Dear colleague,

A silicide contact made of two phases has two barrier heights, and the capacitance and the current average them differently. Let $s$ be the standard deviation of the barrier over the contact area, in volts. For patches much wider than the depletion layer, and for small $s$, the tangent to the $1/C^2$ plot gives a barrier below the area mean by $3s^2/(2U)$, where $U$ is the mean band bending less $kT/q$. The saturation current gives a barrier below the same mean by $qs^2/(2kT)$. Here is the derivation, with the two-phase contact worked out at the end.

\section*{Premises and conventions}

The semiconductor is n-type, with uniform density $N$ of fully ionised donors and permittivity $\varepsilon$. Barriers and band bendings are in volts, $q>0$ is the elementary charge, and $V_R>0$ is a reverse voltage. Patch type $i$ covers the area fraction $f_i$ and has barrier $\phi_i$, independent of voltage. Angle brackets denote area means, so that
\begin{equation}
\langle g\rangle=\sum_i f_i g_i,\qquad \bar\phi=\langle\phi\rangle,\qquad \delta_i=\phi_i-\bar\phi,\qquad \langle\delta\rangle=0,\qquad \langle\delta^2\rangle=s^2 .
\end{equation}
The bulk Fermi level lies $\zeta$ below the conduction band edge, and $\zeta$ is known from the doping. The band bending under patch $i$ is then
\begin{equation}
\psi_i=\phi_i-\zeta+V_R .
\end{equation}

Five further premises enter.
\begin{enumerate}
\item The patch width $L$ is much larger than the depletion width $W$. I take the limit $W/L\to0$, in which each patch has its own one-dimensional depletion layer and the strips along patch boundaries take no share of the area.
\item Electrons in the layer are in Boltzmann equilibrium with the bulk. Holes and charged traps are absent.
\item Every $\psi_i$ is so much larger than $kT/q$ that $e^{-q\psi_i/kT}$ can be dropped against 1.
\item The metal side is one equipotential, the bulk is another, and there is no series resistance.
\item For the expansions, $\delta_i=s\,x_i$ with fixed, bounded $x_i$ and fixed $f_i$, while $s$ tends to zero.
\end{enumerate}

\section*{The capacitance of one patch}

Let $x$ run from the interface into the semiconductor, and let $\psi(x)$ be the local band bending, which vanishes in the bulk. The electron density is $N e^{-q\psi/kT}$. The electrostatic potential relative to the bulk is $-\psi$, so Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon}\left(1-e^{-q\psi/kT}\right).
\end{equation}
Multiply by $d\psi/dx$ and integrate from the bulk, where both $\psi$ and its slope vanish:
\begin{equation}
\frac12\left(\frac{d\psi}{dx}\right)^2=\frac{qN}{\varepsilon}\left[\psi-\frac{kT}{q}\left(1-e^{-q\psi/kT}\right)\right].
\end{equation}
At the interface $\psi=\psi_i$, and the exponential drops out by premise 3. Define
\begin{equation}
u_i=\psi_i-\frac{kT}{q}.
\end{equation}
Integrating the charge density over $x$ gives the semiconductor charge per area as $\varepsilon$ times the magnitude of the interface slope:
\begin{equation}
Q_i=\sqrt{2q\varepsilon N u_i}.
\end{equation}
Since $du_i/dV_R=1$, the differential capacitance per area is
\begin{equation}
c_i=\frac{dQ_i}{dV_R}=\sqrt{\frac{q\varepsilon N}{2u_i}} .
\label{ci}
\end{equation}
The corresponding depletion width is $\varepsilon/c_i=\sqrt{2\varepsilon u_i/(qN)}$. I write $W$ for its value at the area mean of $u_i$.

\section*{The tangent for any spread}

All patches see the same voltage, so their capacitances add. The total capacitance per total area is
\begin{equation}
c=\langle c_i\rangle=\sqrt{\frac{q\varepsilon N}{2}}\,\bigl\langle u^{-1/2}\bigr\rangle .
\end{equation}
Let $U=\langle u\rangle=\bar\phi-\zeta+V_R-kT/q$, so that $u_i=U+\delta_i$. The quantity plotted against voltage is
\begin{equation}
\frac1{c^2}=\frac{2}{q\varepsilon N}\,Y(U),\qquad Y(U)=\bigl\langle u^{-1/2}\bigr\rangle^{-2}.
\end{equation}
A change of $V_R$ moves $U$ and every $u_i$ by the same amount. Differentiation therefore gives
\begin{equation}
Y'(U)=-2\bigl\langle u^{-1/2}\bigr\rangle^{-3}\left(-\frac12\right)\bigl\langle u^{-3/2}\bigr\rangle
=\frac{\langle u^{-3/2}\rangle}{\langle u^{-1/2}\rangle^{3}} .
\label{slope}
\end{equation}
The tangent drawn at $V_R$ reaches zero at the voltage $V_0=V_R-Y/Y'$. For a uniform contact $Y=U$, the intercept is $V_0=-(\phi-\zeta-kT/q)$, and the barrier follows as $-V_0+\zeta+kT/q$. Applied to the patchy contact, the same rule gives the capacitance barrier
\begin{equation}
\phi_C=-V_0+\zeta+\frac{kT}{q}=\bar\phi-\Delta_C,\qquad
\Delta_C=U-\frac{Y}{Y'}=U-\frac{\langle u^{-1/2}\rangle}{\langle u^{-3/2}\rangle}.
\label{exact}
\end{equation}

This form has a direct meaning. Because $u^{-1/2}=u\,u^{-3/2}$, the last ratio is a mean of $u$ with weight $u^{-3/2}$. Since $u_i$ and $\phi_i$ differ by the same constant for all patches,
\begin{equation}
\phi_C=\frac{\langle \phi\,u^{-3/2}\rangle}{\langle u^{-3/2}\rangle}.
\end{equation}
By (\ref{ci}) the weight is proportional to $c_i^3$. One power of $u^{-1/2}$ comes from the capacitance itself, and differentiation with respect to voltage supplies the other two.

The weight also fixes the sign of the shift. From (\ref{exact}),
\begin{equation}
\Delta_C=-\frac{\langle\delta\,u^{-3/2}\rangle}{\langle u^{-3/2}\rangle}
=-\frac{\bigl\langle\delta\,(u^{-3/2}-U^{-3/2})\bigr\rangle}{\langle u^{-3/2}\rangle}\ge0 .
\end{equation}
The second equality uses $\langle\delta\rangle=0$. The inequality holds because $u^{-3/2}-U^{-3/2}$ has the opposite sign to $\delta$ in each patch. The capacitance barrier therefore lies at or below the area mean for any spread compatible with premise 3.

\section*{The tangent for a small spread}

With $u_i=U(1+\delta_i/U)$, the binomial series gives
\begin{equation}
\bigl\langle u^{-1/2}\bigr\rangle=U^{-1/2}\left[1+\frac{3s^2}{8U^2}+O(s^3)\right],\qquad
\bigl\langle u^{-3/2}\bigr\rangle=U^{-3/2}\left[1+\frac{15s^2}{8U^2}+O(s^3)\right].
\label{moments}
\end{equation}
The linear terms have vanished with $\langle\delta\rangle$. The ratio of the two means is
\begin{equation}
\frac{\langle u^{-1/2}\rangle}{\langle u^{-3/2}\rangle}
=U\left[1+\left(\frac38-\frac{15}8\right)\frac{s^2}{U^2}+O(s^3)\right]
=U-\frac{3s^2}{2U}+O(s^3),
\end{equation}
and (\ref{exact}) becomes
\begin{equation}
\boxed{\;\bar\phi-\phi_C=\Delta_C=\frac{3s^2}{2U}+O(s^3)\;}
\label{main}
\end{equation}

The curve itself shows where the factor comes from. Raising the first mean in (\ref{moments}) to the power $-2$ gives
\begin{equation}
Y(U)=U-\frac{3s^2}{4U}+O(s^3).
\label{curve}
\end{equation}
At fixed $U$ the ordinate is lowered by $3s^2/(4U)$. The slope is raised to $1+3s^2/(4U^2)$, which moves the intercept by a further $3s^2/(4U)$ in the same direction. The two equal parts add up to (\ref{main}).

Two consequences bear on how you evaluate a plot.

First, suppose you draw a straight line through two points, at mean values $U_a$ and $U_b$, instead of a tangent. By (\ref{curve}) its slope is $1+3s^2/(4U_aU_b)$ to second order. Its zero, measured on the $U$ axis, is the barrier deficit
\begin{equation}
\Delta_{ab}=U_a-\frac{Y(U_a)}{1+3s^2/(4U_aU_b)}
=\frac{3s^2}{4}\left(\frac1{U_a}+\frac1{U_b}\right)+O(s^3).
\end{equation}
For $U_a=U_b=U$ this returns (\ref{main}).

Second, the doping read from the tangent slope is $N/Y'=N[1-3s^2/(4U^2)]$ to second order. If you take $\zeta$ from this doping instead of the true one, and the semiconductor is non-degenerate, then $\zeta$ rises by $(kT/q)\,3s^2/(4U^2)$. The barrier you read rises by the same amount, which is the fraction $kT/(2qU)$ of $\Delta_C$.

\section*{The barrier from the current}

For the current, assume thermionic emission with the same Richardson constant $A^*$ in all patches and no image-force lowering. With forward voltage $V$, the current per total area is
\begin{equation}
J=A^*T^2\left\langle e^{-q\phi/kT}\right\rangle\left(e^{qV/kT}-1\right).
\end{equation}
The barrier $\phi_J$ assigned to the contact is that of a uniform contact with the same saturation current at the same temperature, so $e^{-q\phi_J/kT}=\langle e^{-q\phi/kT}\rangle$. Taking the logarithm and separating the mean gives
\begin{equation}
\Delta_J=\bar\phi-\phi_J=\frac{kT}{q}\ln\left\langle e^{-q\delta/kT}\right\rangle .
\label{currentexact}
\end{equation}
At fixed temperature, expand the exponential and then the logarithm:
\begin{equation}
\Delta_J=\frac{kT}{q}\ln\left[1+\frac{q^2s^2}{2k^2T^2}+O(s^3)\right]=\frac{qs^2}{2kT}+O(s^3).
\label{current}
\end{equation}
The small parameter here is $qs/kT$, whereas in (\ref{main}) it is $s/U$. The current formula therefore sets the stricter condition on the spread when $U>kT/q$.

Dividing (\ref{main}) by (\ref{current}) removes the spread:
\begin{equation}
\frac{\Delta_C}{\Delta_J}=\frac{3kT}{qU}+O(s).
\end{equation}
At leading order the capacitance barrier lies closer to the area mean than the current barrier when $U>3kT/q$. A larger reverse voltage at the capacitance measurement brings it closer still, as $1/U$.

The two readings together yield the spread. Subtraction gives $\phi_C-\phi_J=\Delta_J-\Delta_C$, hence to leading order
\begin{equation}
s^2=\frac{2kT}{q}\,\frac{\phi_C-\phi_J}{1-3kT/(qU)},\qquad U>\frac{3kT}{q}.
\label{recover}
\end{equation}
In the denominator you may replace $U$ by the measured intercept distance $U_C=V_R-V_0=U-\Delta_C$. The replacement changes $s^2$ at fourth order in $s$.

\section*{A two-phase nickel silicide contact on 4H-SiC}

Let the low-barrier phase cover the fraction $f$, and let the other phase have a barrier higher by $D$. The deviations are $-(1-f)D$ and $fD$, so that
\begin{equation}
s^2=f(1-f)^2D^2+(1-f)f^2D^2=f(1-f)D^2 .
\end{equation}

Consider a model of such a contact at 300 K with donor density 10¹⁶ cm$^{-3}$ and reverse voltage 1 V. The remaining parameters are assumed: relative permittivity 10, $\zeta=$ 0.2 V, low barrier 1.5 V, barrier step $D=$ 40 mV, low-barrier fraction $f=$ 0.4, and patch width $L=$ 50 $\mu$m. The results below belong to this model.

The area mean and the spread are
\begin{equation}
\bar\phi=f\phi_1+(1-f)(\phi_1+D),\qquad s=D\sqrt{f(1-f)},
\end{equation}
where $\phi_1$ is the low barrier. They come to 1.5240 V and 19.6 mV. The mean band bending less $kT/q$ is $U=$ 2.30 V. The depletion width is $W=$ 504 nm, so $W/L=$ 0.010. The two expansion parameters are $s/U=$ 0.0085 and $qs/kT=$ 0.76.

The small-spread formulas (\ref{main}) and (\ref{current}) can be set beside the closed forms (\ref{exact}) and (\ref{currentexact}), evaluated with the two barriers:

\begin{center}
\begin{tabular}{lcc}
Deficit below the area mean & small spread (mV) & closed form (mV)\\
\hline
Capacitance, $\Delta_C$ & 0.251 & 0.252\\
Current, $\Delta_J$ & 7.43 & 7.47
\end{tabular}
\end{center}

In each row the two values agree within one per cent. From the closed forms, the capacitance barrier is $\phi_C=$ 1.5237 V and the current barrier is $\phi_J=$ 1.5165 V. Inserting these two readings and $U_C$ into (\ref{recover}) returns a spread of 19.7 mV, within one per cent of the value put in. In this model contact, the tangent to the $1/C^2$ plot misses the area mean by 0.252 mV, and the saturation current misses it by 7.47 mV.

How far can the barrier step $D$ grow before the small-spread formulas fail? The figure shows both deficits against $D$, in closed form and for small spread, with the low barrier held at 1.5 V, $f=$ 0.4, $\zeta=$ 0.2 V, $V_R=$ 1 V and the temperature at 300 K. At large steps the small-spread formula clearly overestimates the current deficit, while the two capacitance curves stay close together over the whole range.

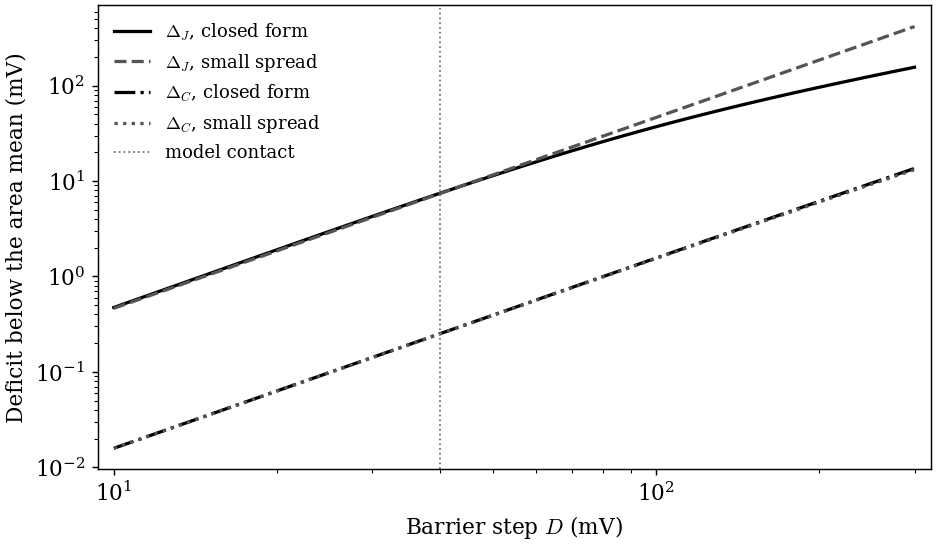

